# From bonds to density fluctuations: a guided chain of problems

**Premises.** Identical classical molecules occupy a volume $V$ at temperature $T$, with $\beta=1/kT$. Their potential energy is a sum of pair terms $u(r_{ij})$. Each pair has a hard core, $u$ is bounded below, and $u=0$ beyond a finite range $R$. The Mayer bond is

$$f_{ij}=e^{-\beta u(r_{ij})}-1 .$$

The fugacity $z=q\,e^{\beta\mu}/\Lambda^3$ has the dimension of a density; $q$ is the internal partition function of one molecule, $\mu$ the chemical potential and $\Lambda$ the thermal wavelength. Then

$$\Xi=\sum_{N\ge0}\frac{z^N}{N!}Z_N,\qquad Z_N=\int_{V^N}\prod_{i<j}(1+f_{ij})\,d^{3N}r,\qquad Z_0=1 .$$

The hard core limits the number of molecules in $V$, so $\Xi$ is a polynomial in $z$.

## Problem 1. Sort the graphs

Expand the integrand of $Z_3$ and group its terms by which molecules are linked.

**Predict first:** three possible bonds are each present or absent. How many terms appear, and how many link all three molecules?

**Solution.** There are $2^3=8$ terms:

- one without bonds: $1$;
- three with a single bond: $f_{12}+f_{13}+f_{23}$;
- four that link all three molecules.

The last group defines

$$U_3=f_{12}f_{13}+f_{12}f_{23}+f_{13}f_{23}+f_{12}f_{13}f_{23}.$$

In general, let $U_l$ be the sum of all connected graphs on $l$ labelled molecules, with $U_1=1$ and $U_2=f_{12}$. Every graph on $N$ molecules splits in one way into connected pieces. The integrand of $Z_N$ is therefore a sum over all partitions of the $N$ labels into groups, with one factor $U_l$ for each group of size $l$.

## Problem 2. Prove the linked-cluster theorem

Write $w_l=\int_{V^l}U_l\,d^{3l}r$. Find $\ln\Xi$ in terms of the $w_l$.

**Predict first:** in how many ways can $N$ labels be divided into $m_1$ groups of size 1, $m_2$ groups of size 2, and so on?

**Solution.** Of the $N!$ orderings of the labels, reordering inside groups and exchanging groups of equal size change nothing. Hence

$$Z_N=\sum_{\{m_l\},\ \sum l m_l=N}N!\prod_l\frac{1}{m_l!}\left(\frac{w_l}{l!}\right)^{m_l}.$$

For three molecules this gives $Z_3=w_1^3+3w_1w_2+w_3$.

**Pause:** what happens to the restriction $\sum l m_l=N$ once we multiply by $z^N/N!$ and sum over $N$?

It disappears, and each $m_l$ runs freely:

$$\Xi=\prod_l\sum_{m_l\ge0}\frac{1}{m_l!}\left(\frac{w_lz^l}{l!}\right)^{m_l}=\exp\sum_{l\ge1}\frac{w_l z^l}{l!}.$$

This is an identity between power series, since each coefficient of $z^N$ is a finite sum. Because $\Xi=1$ at $z=0$, $\ln\Xi$ is analytic near that point, and there

$$\boxed{\ln\Xi=V\sum_{l\ge1}b_l(V)\,z^l,\qquad b_l(V)=\frac{1}{l!\,V}\int_{V^l}U_l\,d^{3l}r}$$

## Problem 3. Why one factor of $V$ is enough

Show that $U_l$ vanishes when a group of molecules is far from the rest, and that $b_l(V)$ has a limit for large $V$.

**Predict first:** divide the $l$ molecules into two non-empty sets more than $R$ apart. What must every connected graph contain?

**Solution.** It must contain a bond between the sets. That bond is zero, so every term of $U_l$ is zero.

In a non-vanishing graph, at most $l-1$ bonds lead from molecule 1 to any other, so all molecules lie within $(l-1)R$ of molecule 1. If molecule 1 is farther than this from the walls, the integral over the others is a constant. The remaining positions form a surface layer with a bounded integrand. When $V$ grows so that the layer's share of the volume tends to zero, $b_l(V)$ tends to a constant $b_l$.

**Test it in one dimension.** Hard rods of length $a$ have centres on a segment of length $L\ge2a$. Subtracting the excluded gaps from the ordered positions gives $Z_1=L$, $Z_2=(L-a)^2$ and $Z_3=(L-2a)^3$. Predict which powers of $L$ survive in $w_3$.

Inverting the relations of Problem 2,

$$w_3=Z_3-3Z_1Z_2+2Z_1^3=9a^2L-8a^3 .$$

The cubic and quadratic terms cancel. With $L$ in the place of $V$,

$$b_3(L)=\frac{w_3}{6L}=\frac{3a^2}{2}-\frac{4a^3}{3L}\;\longrightarrow\;\frac{3a^2}{2}.$$

## Problem 4. Pressure, density and fluctuations

Obtain $p$, $\rho=\langle N\rangle/V$ and the variance of $N$ for large $V$.

**Predict first:** the probability of $N$ molecules is $z^NZ_N/(N!\,\Xi)$. What does $z\,\partial/\partial z$ do to $\ln\Xi$ when applied once, and then again?

**Solution.** The first application gives $\langle N\rangle$, the second $\langle N^2\rangle-\langle N\rangle^2$. Each also multiplies $z^l$ by $l$.

Under the stated premises, the Penrose–Ruelle theorem provides a disk $|z|<r$, with $r>0$ independent of $V$, in which the series for $\ln\Xi/V$ converges uniformly in $V$. The large-volume limit may then be taken term by term, also after differentiation. With $p/kT=\lim\ln\Xi/V$,

$$\frac{p}{kT}=\sum_l b_lz^l,\qquad \rho=\sum_l l\,b_lz^l,\qquad \frac{\langle N^2\rangle-\langle N\rangle^2}{V}\to\sum_l l^2b_lz^l .$$

Define the fluctuation ratio

$$S=\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle}=\frac{\sum_l l^2b_lz^l}{\sum_l l\,b_lz^l}.$$

**Pause:** which measurable slope is this? Since $z\,\partial(p/kT)/\partial z=\rho$ at fixed $T$, dividing $z\,\partial\rho/\partial z$ by it gives

$$S=kT\left(\frac{\partial\rho}{\partial p}\right)_T .$$

With $b_1=1$, the expansion starts as $S=1+2b_2z+(6b_3-4b_2^2)z^2+\dots$. At sufficiently small $z$, a positive $b_2$ therefore raises the fluctuations above the ideal-gas value $S=1$.

## Problem 5. Cluster integrals of a model process gas

A model process gas in a supply cylinder has a square-well pair potential: $u=\infty$ for $r<\sigma$, $u=-\varepsilon$ for $\sigma<r<\lambda\sigma$, and $u=0$ beyond. The assumed parameters are $\sigma=$ 0.38 nm, $\varepsilon=$ 13 meV and $\lambda=$ 1.5. Find $b_2$ and $b_3$ at 300 K.

**Predict first:** $U_3$ contains three chains and one triangle. Which of them reduce to $b_2$?

**Solution.** With $g=e^{\beta\varepsilon}-1$, the bond is $-1$ in the core and $g$ in the well, so

$$b_2=\frac12\int f\,d^3r=\frac{2\pi\sigma^3}{3}\left[g(\lambda^3-1)-1\right].$$

Each chain gives $(\int f\,d^3r)^2=4b_2^2$. If $\Delta$ is the triangle integral with molecule 1 held fixed,

$$b_3=\frac{3\cdot4b_2^2+\Delta}{6}=2b_2^2+\frac{\Delta}{6}.$$

For the triangle, measure lengths in $\sigma$ and write $f=g\,\theta_\lambda-(1+g)\,\theta_1$, where $\theta_a$ is 1 for $r<a$ and 0 otherwise. We need triangles with two bonds $\theta_a$ and one bond $\theta_c$.

**Pause:** if the $\theta_c$ bond has length $r$, where may the third molecule lie?

In the overlap of two balls of radius $a$ with centres $r$ apart. For $r\le2a$ its volume is $\frac{4\pi}{3}\left(a^3-\frac34a^2r+\frac1{16}r^3\right)$. For $c\le2a$, integration over the bond gives

$$J(a,c)=\int_0^c4\pi r^2\,\frac{4\pi}{3}\left(a^3-\frac{3a^2r}{4}+\frac{r^3}{16}\right)dr=\pi^2\left(\frac{16a^3c^3}{9}-a^2c^4+\frac{c^6}{18}\right).$$

Multiplying out the three bonds, with $\lambda<2$,

$$\frac{\Delta}{\sigma^6}=g^3J(\lambda,\lambda)-3g^2(1+g)J(\lambda,1)+3g(1+g)^2J(1,\lambda)-(1+g)^3J(1,1).$$

| Quantity | Value |
|---|---|
| $g$ | 0.653 |
| $b_2/\sigma^3$ | 1.16 |
| $\Delta/\sigma^6$ | −7.53 |
| $b_3/\sigma^6$ | 1.42 |

## Problem 6. Density fluctuations in the cylinder

The fugacity is $z=$ 0.5 nm⁻³. Cut the sums off after $l=3$ and find $\rho$, $p$ and $S$. Then find the relative density fluctuation in an open cube of side 1000 nm, using the large-volume coefficients.

**Predict first:** $b_2$ is positive here. Will $S$ lie above or below 1?

**Solution.** The truncated sums are

$$\rho=z+2b_2z^2+3b_3z^3,\qquad \frac{p}{kT}=z+b_2z^2+b_3z^3,$$

$$S=\frac{1+4b_2z+9b_3z^2}{1+2b_2z+3b_3z^2}.$$

They give:

- density: 0.533 nm⁻³;
- pressure: 2.14 × 10⁶ Pa;
- fluctuation ratio: $S=$ 1.065.

The ratio lies above 1: in this model the number of molecules fluctuates more strongly than in an ideal gas of the same density.

The fluctuation ratio falls as the temperature rises and crosses the ideal-gas value $S=1$. The plot shows $S$ from the truncated sums against $T$, with the fugacity held at $z=$ 0.5 nm⁻³ and the square-well parameters unchanged. At the cylinder temperature of 300 K, marked by the vertical line, the curve is still above the ideal-gas line.

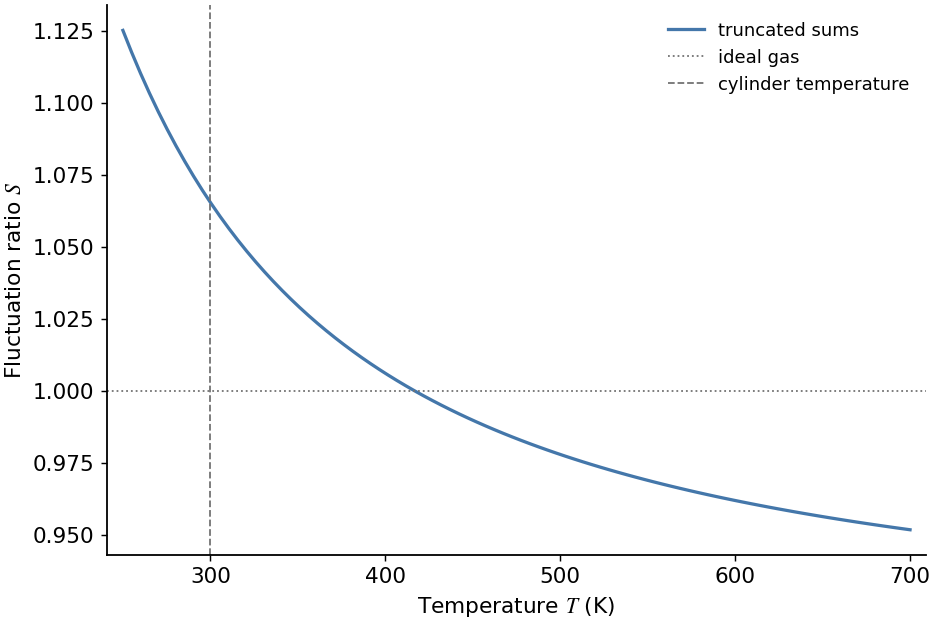

**Last pause:** how does the relative fluctuation depend on the volume? Dividing the standard deviation $\sqrt{S\rho V}$ by the mean $\rho V$ gives

$$\frac{\sqrt{\langle N^2\rangle-\langle N\rangle^2}}{\langle N\rangle}=\sqrt{\frac{S}{\rho V}} .$$

For the cube this is 4.47 × 10⁻⁵. A fourfold volume halves it, while $S$ stays the same. These values belong to the assumed square-well model and to sums cut off after $l=3$.